Dear Colleague,

The $^1$H shielding of your ice Ih sphere is the sum of a lattice-periodic part and a sample-shape part. Measuring other shapes separates them.

I use SI units and define the shielding by $B_{\rm ind}=-\sigma B_0$, with $B_{\rm ind}$ the induced field along the applied field $B_0$, averaged over protons and crystal orientations. I model ice as a periodic insulator with scalar volume susceptibility $\chi$ and keep first order in $\chi$ and $\sigma$. Each sample is a stationary spheroid in vacuum, much larger than the unit cell, with semi-axes $a,a,ma$ and the field along the last.

At reciprocal lattice vectors $\mathbf G\neq0$, Amp\`ere's law gives the field of the periodic current $\mathbf j$ as $i\mu_0\,\mathbf G\times\mathbf j(\mathbf G)/G^2$. These components yield a shape-independent shielding $\sigma_p$.

The $\mathbf G=0$ component is the macroscopic field. An ellipsoid acquires a uniform magnetisation $M$ and a uniform interior field, so we need only the field of its surface current at the centre. The slice at height $z=mat$ is a ring of radius $a\sqrt{1-t^2}$ carrying the current $M\,dz$. The Biot--Savart law gives
\begin{equation}
B_{\rm ind}(\mathbf G=0)=\mu_0Mx,\qquad
x\equiv1-N=\frac m2\int_{-1}^{1}\frac{(1-t^2)\,dt}{(1-t^2+m^2t^2)^{3/2}}.
\end{equation}
Here $N$ is the demagnetising factor, since the interior field is $H=B_0/\mu_0-NM$. With $M=\chi H$ we get $\mu_0M=\chi B_0/(1+N\chi)$, hence to first order
\begin{equation}
\sigma(\mathbf G=0)=-(1-N)\chi,\qquad \sigma=\sigma_p-\chi x.
\end{equation}
A sphere has $x=2/3$, so its shape term is $-\tfrac23\chi$, or $-\tfrac{8\pi}{3}\chi_{\rm cgs}$ with $\chi=4\pi\chi_{\rm cgs}$.

Take these absolute shieldings, made up for the exercise; $x$ follows from the integral.
\begin{center}
\begin{tabular}{lccc}
Shape & $m$ & $x$ & $\sigma$ (ppm)\\ \hline
prolate & 4 & 0.925 & 24.6\\
sphere & 1 & 0.667 & 22.4\\
oblate & 0.25 & 0.296 & 19.5
\end{tabular}
\end{center}
Each reading has an independent standard error $s=0.1$ ppm, and all share a calibration offset of standard deviation $s_c=0.2$ ppm. I treat the shapes as error-free.

Let bars denote means over the three samples, and $S=\sum_i(x_i-\bar x)^2=0.199$. Least squares gives
\begin{equation}
\chi=-\frac1S\sum_i(x_i-\bar x)\,\sigma_i,\qquad \sigma_p=\bar\sigma+\chi\bar x.
\end{equation}
The weights $x_i-\bar x$ sum to zero, so the offset cancels from $\chi$, and $\chi$ is uncorrelated with $\bar\sigma$. The variances of $\chi$ and of the fitted line $\sigma(x)=\bar\sigma-\chi(x-\bar x)$ are therefore
\begin{equation}
u^2[\chi]=\frac{s^2}{S},\qquad
u^2[\sigma(x)]=s_c^2+\frac{s^2}{3}+\frac{s^2(x-\bar x)^2}{S}.
\end{equation}
Setting $x=0$ for $\sigma_p$, I find the model's parameters
\begin{equation}
\chi=(-8.10\pm0.22)\ \text{ppm},\qquad
\sigma_p=(17.07\pm0.25)\ \text{ppm}.
\end{equation}
The squared residuals sum to $0.74\,s^2$, for one degree of freedom.

For your sphere the shape term is $(5.40\pm0.15)$ ppm and the fitted total is $(22.47\pm0.21)$ ppm. The total is better determined than $\sigma_p$ because the errors of its two parts have the negative covariance $-2\bar xs^2/(3S)$.

The three readings, plotted against $x$, lie close to a straight line of slope $-\chi$ that meets $x=0$ at $\sigma_p$, 5.40 ppm below its value for your sphere. The curves on either side lie one standard uncertainty $u[\sigma(x)]$ from the fit, for $s=0.1$ ppm and $s_c=0.2$ ppm. They are closest at $\bar x=0.629$, near the sphere, and spread slightly as the line is extrapolated to $\sigma_p$.

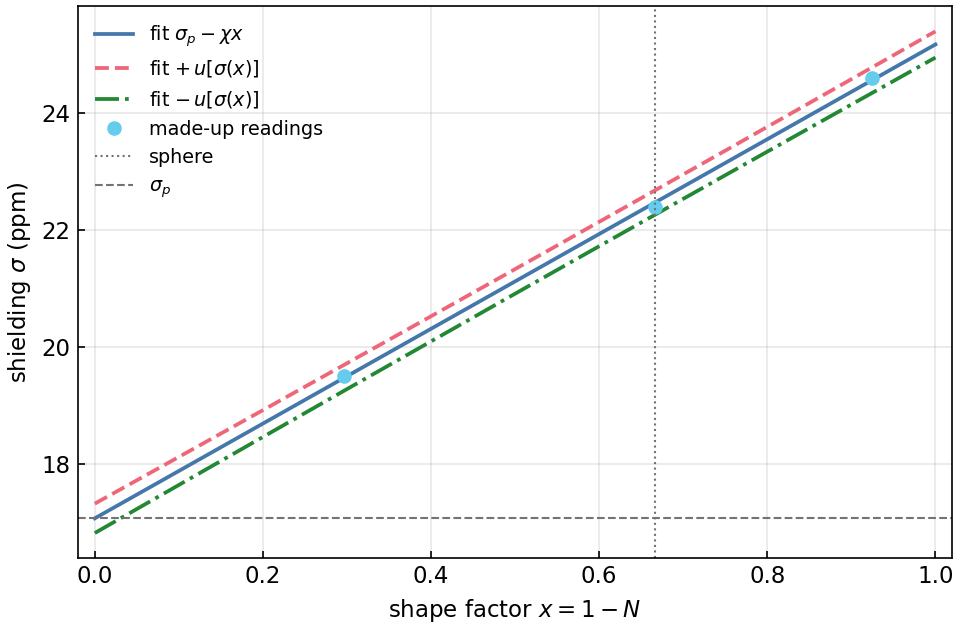

Should the sphere be slightly elongated, differentiating the integral gives $dx/dm=4/15$ at $m=1$. An elongation $\delta m=0.02$ then raises its reading by $-\tfrac4{15}\chi\,\delta m=0.043$ ppm.

Compare a periodic calculation that omits $\mathbf G=0$ with $\sigma_p$, or add $-\tfrac23\chi$ to it before comparing it with your sphere.

With best regards